\section*{Electrostriction contribution to the volume and entropy of activation}

\subsection*{Premises and result}

Two solutes X and Y, of charge numbers $z_X$ and $z_Y$, react through a transition state $\ddagger$ in a solvent at temperature $T$ and pressure $p$. SI units are used: $e$ is the elementary charge, $\varepsilon_0$ the vacuum permittivity, $h$ the Planck constant, and $R=N_Ak_B$ the gas constant. The solvent has the molar density $\rho$ and the static relative permittivity $\varepsilon(T,p)$. Its compressibility, expansion coefficient and thermal pressure coefficient are
\begin{equation}
\kappa=\frac{1}{\rho}\left(\frac{\partial\rho}{\partial p}\right)_T,\quad
\alpha=-\frac{1}{\rho}\left(\frac{\partial\rho}{\partial T}\right)_p,\quad
\gamma=\left(\frac{\partial p}{\partial T}\right)_\rho=\frac{\alpha}{\kappa}.
\label{eq:coeff}
\end{equation}
The symbol $\Delta$ means the value for the transition state minus the sum of the values for X and Y. Three premises are used.
\begin{enumerate}
\item The solution is infinitely dilute, so the ions have no ionic atmosphere.
\item The transition state is in equilibrium with the reactants and the solvent, and the transmission coefficient is 1.
\item Each species is a set of uniformly charged spherical shells in a linear dielectric of uniform permittivity $\varepsilon$. Charges, radii and separations do not depend on $T$ or $p$.
\end{enumerate}

The Gibbs energy of activation is split as $\Delta G^\ddagger=\Delta G_0^\ddagger+\Delta G_{\rm el}^\ddagger$, where the second term is the difference in the work of charging and the first is the remainder. Under these premises the molar work of charging a species is $B/\varepsilon$, with $B$ a constant. For one sphere of charge $ze$ and radius $r$,
\begin{equation}
B=\frac{N_Az^2e^2}{8\pi\varepsilon_0r}.
\label{eq:B}
\end{equation}
The electrostatic, or Drude--Nernst, contributions to the volume and entropy of activation are
\begin{equation}
\Delta V_{\rm el}^\ddagger=-\frac{\Delta B}{\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial p}\right)_T,\qquad
\Delta S_{\rm el}^\ddagger=\frac{\Delta B}{\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial T}\right)_p.
\label{eq:main}
\end{equation}
If $\Delta B\neq0$ and $(\partial\varepsilon/\partial T)_p\neq0$, their ratio is a property of the solvent alone:
\begin{equation}
\frac{\Delta V_{\rm el}^\ddagger}{\Delta S_{\rm el}^\ddagger}
=-\frac{(\partial\varepsilon/\partial p)_T}{(\partial\varepsilon/\partial T)_p}
=\left(\frac{\partial T}{\partial p}\right)_\varepsilon.
\label{eq:ratio}
\end{equation}
Problems 1 to 5 prove these statements. Problem 6 gives conditions under which the ratio tends to $1/\gamma$ at a critical point, and Problems 7 and 8 treat ion recombination in a model of near-critical water.

\subsection*{Problem 1. Activation parameters and the rate constant}

Write the chemical potential of species $i$ at concentration $c_i$ as $\mu_i=\mu_i^\circ(T,p)+RT\ln(c_i/c^\circ)$, with a fixed standard concentration $c^\circ$. Define $\Delta G^\ddagger=\Delta\mu^\circ$ and
\begin{equation}
\Delta V^\ddagger=\left(\frac{\partial\Delta G^\ddagger}{\partial p}\right)_T,\qquad
\Delta S^\ddagger=-\left(\frac{\partial\Delta G^\ddagger}{\partial T}\right)_p,
\label{eq:def}
\end{equation}
with $\Delta H^\ddagger=\Delta G^\ddagger+T\Delta S^\ddagger$. Show that the second-order rate constant $k$ obeys
\begin{equation}
\left(\frac{\partial\ln k}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{RT},
\label{eq:kp}
\end{equation}
and that the activation energy $RT^2\,\partial\ln k/\partial T$, at constant pressure and at constant density respectively, is
\begin{equation}
E_p=\Delta H^\ddagger+RT,\qquad E_\rho=E_p-T\gamma\,\Delta V^\ddagger.
\label{eq:E}
\end{equation}
Relate $\Delta V^\ddagger$ to the partial molar volumes.

\paragraph{Solution.}
In transition-state theory the rate per unit volume is $(k_BT/h)\,c_\ddagger$, where motion along the reaction coordinate is left out of $\mu_\ddagger^\circ$. The equilibrium condition $\mu_\ddagger=\mu_X+\mu_Y$ gives $c_\ddagger=(c_Xc_Y/c^\circ)\exp(-\Delta G^\ddagger/RT)$. Setting the rate equal to $kc_Xc_Y$ yields the Eyring equation
\begin{equation}
k=\frac{k_BT}{hc^\circ}\exp\left(-\frac{\Delta G^\ddagger}{RT}\right).
\label{eq:eyring}
\end{equation}
The prefactor does not contain $p$, so the pressure derivative of $\ln k$ is Eq.~\eqref{eq:kp}. The temperature derivative at constant pressure is $1/T+\Delta G^\ddagger/RT^2+\Delta S^\ddagger/RT$, which gives $E_p$. At constant density a temperature step $dT$ brings a pressure step $\gamma\,dT$. This adds $-\gamma\Delta V^\ddagger/RT$ to the derivative and gives $E_\rho$.

The partial molar volume is $\partial\mu_i/\partial p$ at fixed temperature and composition. There $c_i$ is proportional to $\rho$, so the volume is $\partial\mu_i^\circ/\partial p+RT\kappa$. Two species merge into one, and the difference of partial molar volumes is therefore $\Delta V^\ddagger-RT\kappa$. The extra term does not contain the charges and is no part of the electrostatic contribution.

\subsection*{Problem 2. Volume and entropy of one charged sphere}

Show that a sphere of charge $ze$ and radius $r$ has the molar electrostatic Gibbs energy $G_{\rm el}=B/\varepsilon$, with $B$ from Eq.~\eqref{eq:B}, and that
\begin{equation}
V_{\rm el}=-\frac{B}{\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial p}\right)_T,\qquad
S_{\rm el}=\frac{B}{\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial T}\right)_p.
\label{eq:ion}
\end{equation}

\paragraph{Solution.}
When the sphere carries the charge $q$, its potential is $q/(4\pi\varepsilon_0\varepsilon r)$. The reversible electrical work at constant $T$ and $p$ is the change in Gibbs energy, so
\begin{equation}
G_{\rm el}=N_A\int_0^{ze}\frac{q\,dq}{4\pi\varepsilon_0\varepsilon r}
=\frac{N_Az^2e^2}{8\pi\varepsilon_0\varepsilon r}=\frac{B}{\varepsilon}.
\label{eq:born}
\end{equation}
By premise 3, $B$ is constant and $dG_{\rm el}=-(B/\varepsilon^2)\,d\varepsilon$. Comparison with $dG_{\rm el}=V_{\rm el}\,dp-S_{\rm el}\,dT$ gives Eq.~\eqref{eq:ion}. The Born energy of transfer from vacuum, $B(1/\varepsilon-1)$, differs from Eq.~\eqref{eq:born} by a constant and has the same derivatives. If $\varepsilon$ rises with pressure and falls with temperature, charging lowers both the volume and the entropy.

\subsection*{Problem 3. The volume as a contraction of the solvent}

Let the solvent density respond to the field of the sphere, and let the free energy density depend on the local density through a function $\varepsilon(\rho,T)$. Show that, to order $z^2$, the contraction of the solvent equals $V_{\rm el}$, and that the relative compression just outside the sphere is
\begin{equation}
\eta=\frac{z^2e^2}{32\pi^2\varepsilon_0\varepsilon^2r^4}\left(\frac{\partial\varepsilon}{\partial p}\right)_T.
\label{eq:eta}
\end{equation}

\paragraph{Solution.}
At distance $s$ from the centre, Gauss's law fixes the displacement as $D=ze/(4\pi s^2)$ for $s>r$ and zero for $s<r$, whatever the radial profile of the permittivity. The field adds $D^2/(2\varepsilon_0\varepsilon)$ to the Helmholtz energy per unit volume. Differentiation with respect to $\rho$ at fixed $D$ and $T$ gives the local chemical potential of the solvent,
\begin{equation}
\mu=\mu_0(\rho,T)-\frac{D^2}{2\varepsilon_0\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial\rho}\right)_T,
\label{eq:mu}
\end{equation}
where $\mu_0$ is the value without field. In equilibrium $\mu$ equals its value far from the ion. The Gibbs--Duhem relation $d\mu_0=dp/\rho$ shows that a density change $\delta\rho$ raises $\mu_0$ by $\delta\rho/(\rho^2\kappa)$. This rise must cancel the field term. With $(\partial\varepsilon/\partial p)_T=\rho\kappa\,(\partial\varepsilon/\partial\rho)_T$, the first-order result is
\begin{equation}
\frac{\delta\rho}{\rho}=\frac{D^2}{2\varepsilon_0\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial p}\right)_T.
\label{eq:profile}
\end{equation}
At $s=r$ this is Eq.~\eqref{eq:eta}. The excess solvent near the ion is drawn from the bulk, so at fixed pressure and fixed amount of solvent the volume changes, per mole of ions, by
\begin{equation}
-N_A\int_r^\infty\frac{\delta\rho}{\rho}\,4\pi s^2\,ds
=-\frac{N_Az^2e^2}{8\pi\varepsilon_0\varepsilon^2}\left(\frac{\partial\varepsilon}{\partial p}\right)_T\int_r^\infty\frac{ds}{s^2}=V_{\rm el}.
\end{equation}
The uniform permittivity of premise 3 thus reproduces the term of order $z^2$ in the contraction of a compressible solvent. The linearisation in $\delta\rho$ presupposes $|\eta|\ll1$.

\subsection*{Problem 4. The coefficient of the transition state}

Show that for a transition state made of the two reactant shells at a centre distance $d\ge r_X+r_Y$,
\begin{equation}
\Delta B=\frac{N_Az_Xz_Ye^2}{4\pi\varepsilon_0d},
\label{eq:two}
\end{equation}
and that for a transition state fused into one sphere of radius $r_\ddagger$,
\begin{equation}
\Delta B=\frac{N_Ae^2}{8\pi\varepsilon_0}\left[\frac{(z_X+z_Y)^2}{r_\ddagger}-\frac{z_X^2}{r_X}-\frac{z_Y^2}{r_Y}\right].
\label{eq:one}
\end{equation}

\paragraph{Solution.}
Outside itself, shell Y produces the potential of a point charge at its centre. The mean inverse distance from that centre, taken over shell X with $u$ the cosine of the polar angle, is
\begin{equation}
\frac12\int_{-1}^{1}\frac{du}{\sqrt{d^2+r_X^2-2dr_Xu}}=\frac{(d+r_X)-(d-r_X)}{2dr_X}=\frac1d.
\end{equation}
Raise both charges together as $\lambda z_Xe$ and $\lambda z_Ye$, with $\lambda$ running from 0 to 1. The mean potential on X is $\lambda e\,(z_X/r_X+z_Y/d)/(4\pi\varepsilon_0\varepsilon)$, and that on Y follows by exchanging the labels. Multiplying each potential by its charge increment and integrating gives
\begin{equation}
G_{\rm el}^\ddagger=\frac{N_Ae^2}{8\pi\varepsilon_0\varepsilon}\left(\frac{z_X^2}{r_X}+\frac{z_Y^2}{r_Y}+\frac{2z_Xz_Y}{d}\right).
\end{equation}
The first two terms are the energies of the separate reactants and cancel in the difference, which leaves Eq.~\eqref{eq:two}. For the fused sphere, conservation of charge gives the charge number $z_X+z_Y$, and Eq.~\eqref{eq:B} applied to all three species gives Eq.~\eqref{eq:one}. For any other set of shells every potential is again proportional to $1/\varepsilon$, so the form $B/\varepsilon$ persists. For recombination, $z_Y=-z_X\neq0$, both geometries give $\Delta B<0$.

\subsection*{Problem 5. The ratio of volume to entropy}

Prove Eqs.~\eqref{eq:main} and \eqref{eq:ratio}, and find the signs of the two contributions in a solvent whose permittivity rises with pressure and falls with temperature.

\paragraph{Solution.}
All species are in the same solvent, so $\Delta G_{\rm el}^\ddagger=\Delta B/\varepsilon$. The derivatives in Eq.~\eqref{eq:def}, taken at constant $\Delta B$, give Eq.~\eqref{eq:main}. The charges and the geometry enter both contributions through the common factor $\Delta B/\varepsilon^2$, which cancels on division. This proves the first equality in Eq.~\eqref{eq:ratio}. Along a curve of constant permittivity,
\begin{equation}
0=\left(\frac{\partial\varepsilon}{\partial p}\right)_Tdp+\left(\frac{\partial\varepsilon}{\partial T}\right)_pdT,
\end{equation}
and solving for $dT/dp$ proves the second. The ratio is thus the temperature rise per unit pressure rise that leaves the electrostatic part of the barrier unchanged. At a given state of a given solvent, the points $(\Delta S_{\rm el}^\ddagger,\Delta V_{\rm el}^\ddagger)$ of all reactions that obey the premises lie on one straight line through the origin.

For the stated solvent the slope is positive, and both contributions have the sign opposite to that of $\Delta B$. They are positive for recombination, in which contracted solvent is released. They are negative for two like charges in the geometry of Eq.~\eqref{eq:two}.

\subsection*{Problem 6. The limit at a critical point}

Let the solvent approach a critical point at which $\kappa\to\infty$ while $\gamma$ tends to a finite value $\gamma_c>0$. Suppose that $\varepsilon(\rho,T)$ has continuous derivatives $\varepsilon_\rho=(\partial\varepsilon/\partial\rho)_T\neq0$ and $\varepsilon_T=(\partial\varepsilon/\partial T)_\rho$ there. Show that for $\Delta B\neq0$ both contributions in Eq.~\eqref{eq:main} diverge as $\kappa$, and that
\begin{equation}
\frac{\Delta V_{\rm el}^\ddagger}{\Delta S_{\rm el}^\ddagger}
=\left(\gamma-\frac{\varepsilon_T}{\rho\kappa\varepsilon_\rho}\right)^{-1}\longrightarrow\frac{1}{\gamma_c}.
\label{eq:crit}
\end{equation}

\paragraph{Solution.}
The chain rule and Eq.~\eqref{eq:coeff} give
\begin{equation}
\left(\frac{\partial\varepsilon}{\partial p}\right)_T=\rho\kappa\varepsilon_\rho,\qquad
\left(\frac{\partial\varepsilon}{\partial T}\right)_p=\varepsilon_T-\rho\kappa\gamma\varepsilon_\rho.
\label{eq:chain}
\end{equation}
Each derivative contains a term proportional to $\kappa$ with a nonzero coefficient, while $\varepsilon$ and $\varepsilon_T$ stay finite. Both contributions therefore diverge as $\kappa$. Insertion into Eq.~\eqref{eq:ratio} gives the equality in Eq.~\eqref{eq:crit}, and the term containing $1/\kappa$ vanishes in the limit. The limiting ratio is fixed by the equation of state and contains no dielectric property.

The same chain rule applies to any contribution $w(\rho,T)$ to the barrier that has continuous derivatives with $w_\rho\neq0$. Its volume is $\rho\kappa w_\rho$ and its entropy is $\rho\kappa\gamma w_\rho-w_T$. Their ratio also tends to $1/\gamma_c$, so this limit does not require the form $\Delta B/\varepsilon$.

\subsection*{Problem 7. A model of near-critical water}

Represent the solvent by a model fluid with critical constants $T_c$, $p_c$ and $\rho_c$. With $t=T/T_c>1$ and $x=\rho/\rho_c$ between 0 and 3, assume the van der Waals equation and a permittivity law with a constant $b>0$:
\begin{equation}
\frac{p}{p_c}=\frac{8tx}{3-x}-3x^2,\qquad \varepsilon=1+\frac{bx}{t}.
\label{eq:model}
\end{equation}
Show that
\begin{equation}
\Delta V_{\rm el}^\ddagger=-\Delta B\,\frac{\varepsilon-1}{\varepsilon^2}\,\kappa,\qquad
\Delta S_{\rm el}^\ddagger=-\Delta B\,\frac{\varepsilon-1}{\varepsilon^2}\left(\alpha+\frac1T\right),
\label{eq:modelVS}
\end{equation}
and that the electrostatic parts of the two activation energies are
\begin{equation}
E_{p,\rm el}=\frac{\Delta B}{\varepsilon^2}\bigl[1-(\varepsilon-1)\alpha T\bigr],\qquad
E_{\rho,\rm el}=\frac{\Delta B}{\varepsilon^2}.
\label{eq:modelE}
\end{equation}
Find $\kappa$, $\gamma$ and the ratio on the critical isochore $x=1$.

\paragraph{Solution.}
The permittivity law gives $\rho\varepsilon_\rho=\varepsilon-1$ and $\varepsilon_T=-(\varepsilon-1)/T$. The two derivatives in Eq.~\eqref{eq:chain} become $(\varepsilon-1)\kappa$ and $-(\varepsilon-1)(\alpha+1/T)$, and Eq.~\eqref{eq:main} turns into Eq.~\eqref{eq:modelVS}. By Eq.~\eqref{eq:E}, $E_{p,\rm el}=\Delta B/\varepsilon+T\Delta S_{\rm el}^\ddagger$, which is the first expression in Eq.~\eqref{eq:modelE}. Subtracting $T\gamma\Delta V_{\rm el}^\ddagger$ removes the term in $\alpha$ and leaves the second.

The derivative of $p/p_c$ with respect to $x$ is $24t/(3-x)^2-6x$. With the identity $4-x(3-x)^2=(x-1)^2(4-x)$, this derivative and the one with respect to $t$ give
\begin{equation}
\kappa=\frac{(3-x)^2}{6p_cx\,[4(t-1)+(x-1)^2(4-x)]},\qquad
\gamma=\frac{p_c}{T_c}\,\frac{8x}{3-x}.
\label{eq:vdw}
\end{equation}
Both are positive in the stated range, and so is $\alpha=\gamma\kappa$. The model therefore has the signs supposed in Problem 5. The ratio is $[\gamma+1/(\kappa T)]^{-1}$ and does not contain $b$. At $x=1$ one has $\kappa=1/[6p_c(t-1)]$ and $\gamma=4p_c/T_c$, so
\begin{equation}
\frac{\Delta V_{\rm el}^\ddagger}{\Delta S_{\rm el}^\ddagger}=\frac{T_c}{p_c}\,\frac{t}{10t-6}\longrightarrow\frac{T_c}{4p_c}\qquad(t\to1).
\label{eq:iso}
\end{equation}

\subsection*{Problem 8. Ion recombination in the near-critical model}

Give the model fluid the assumed parameters $T_c$ = 650 K, $p_c$ = 22 MPa and $b$ = 5. Two ions with $z_X=1$ and $z_Y=-1$, each of assumed radius 0.5 nm, recombine through a two-shell transition state with an assumed distance $d$ = 1.0 nm. Assume that $\Delta G_0^\ddagger$ does not depend on pressure. At $T$ = 660 K, find the electrostatic volume and entropy of activation, their ratio and the compression $\eta$ at a free ion for $x$ = 2.0, 1.7, 1.4 and 1.0. For the second state, find the rate constant relative to the first and the electrostatic activation energies. Compare the ratios with the critical limit.

\paragraph{Solution.}
All values below belong to the model with these assumed parameters. Equation~\eqref{eq:two} gives $\Delta B$ = −139 kJ/mol. The pressure and permittivity follow from Eq.~\eqref{eq:model}, the coefficients $\kappa$ and $\alpha=\gamma\kappa$ from Eq.~\eqref{eq:vdw}, the activation parameters from Eq.~\eqref{eq:modelVS}, and $\eta$ from Eq.~\eqref{eq:eta}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$x$ & $p$ & $\varepsilon$ & $\Delta V_{\rm el}^\ddagger$ & $\Delta S_{\rm el}^\ddagger$ & ratio & $\eta$\\
 & MPa & & cm$^3$/mol & J/(mol K) & K/MPa & \\
\hline
2.0 & 93.4 & 10.8 & 21.4 & 29.2 & 0.732 & 0.023\\
1.7 & 43.0 & 9.37 & 83.9 & 49.8 & 1.69 & 0.089\\
1.4 & 27.0 & 7.89 & 446 & 129 & 3.46 & 0.47\\
1.0 & 23.4 & 5.92 & 9600 & 1330 & 7.22 & 10\\
\hline
\end{tabular}
\end{center}

Both contributions are positive and grow from row to row. The compression $\eta$ is below $1/10$ in the first two rows and exceeds 1 in the last. The last row is thus a result of premise 3 at a state where the linearisation of Problem 3 is not justified.

Because $\Delta G_0^\ddagger$ does not depend on pressure, $\Delta V^\ddagger=\Delta V_{\rm el}^\ddagger>0$, and by Eq.~\eqref{eq:kp} compression slows the recombination. With subscripts for the first two rows, Eq.~\eqref{eq:eyring} gives
\begin{equation}
\frac{k_2}{k_1}=\exp\left[-\frac{\Delta B}{RT}\left(\frac{1}{\varepsilon_2}-\frac{1}{\varepsilon_1}\right)\right].
\end{equation}
Lowering the pressure from 93.4 to 43.0 MPa multiplies the rate constant by 1.44. At the second state $RT\kappa$ = 34.8 cm$^3$/mol, so the difference of partial molar volumes from Problem 1 is 49.1 cm$^3$/mol.

At the same state $\Delta G_{\rm el}^\ddagger$ = −14.8 kJ/mol and $T\Delta S_{\rm el}^\ddagger$ = 32.9 kJ/mol. Equation~\eqref{eq:modelE} gives $E_{p,\rm el}$ = 18.0 kJ/mol and $E_{\rho,\rm el}$ = −1.58 kJ/mol. The attraction between the ions thus lowers the Gibbs barrier through the entropy term while it raises the activation energy at constant pressure. At constant density its contribution to the activation energy is negative.

From the first row to the last the electrostatic activation volume grows by a factor of 449 and the electrostatic activation entropy by a factor of 45.5. Their ratio reaches 7.22 K/MPa on the critical isochore, and by Eq.~\eqref{eq:iso} it tends to 7.39 K/MPa as the temperature falls to $T_c$. This limit is independent of the charges, the radii, the distance $d$ and the permittivity constant $b$.

How near to the critical density must the solvent be for the ratio to approach $1/\gamma$? The plot shows both against $x$ at $T$ = 660 K, with $T_c$ = 650 K and $p_c$ = 22 MPa: the ratio rises from 0.40 times $1/\gamma$ at $x$ = 2.0 to 0.98 times $1/\gamma$ on the critical isochore. The curves come close only well to the left of the vertical line, which marks the density below which the compression $\eta$ at an ion of radius 0.5 nm exceeds $1/10$.

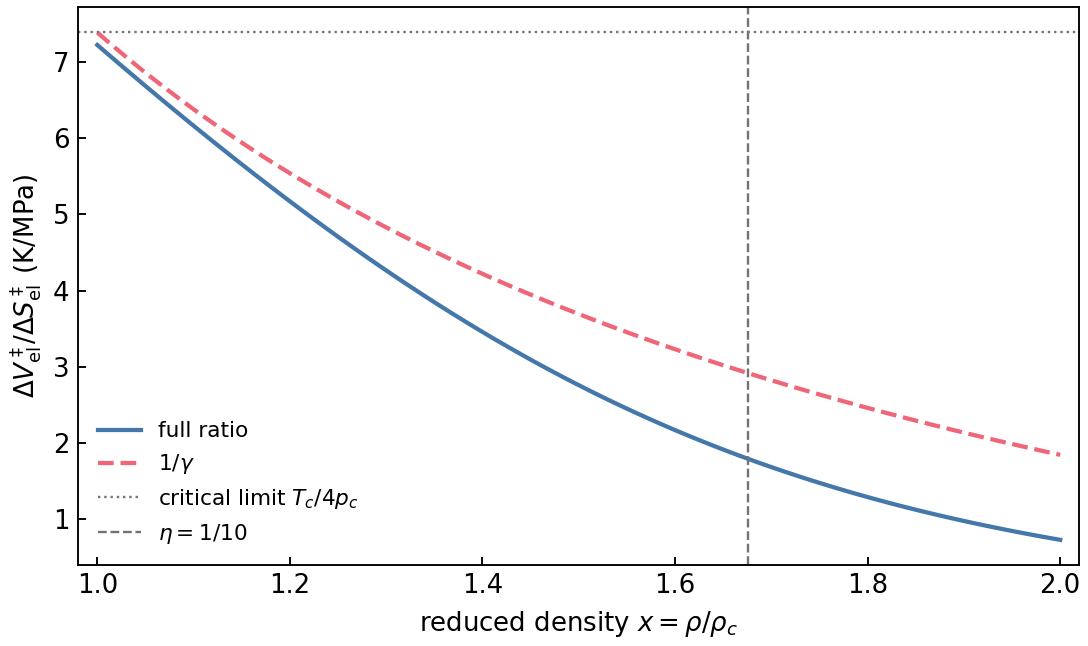

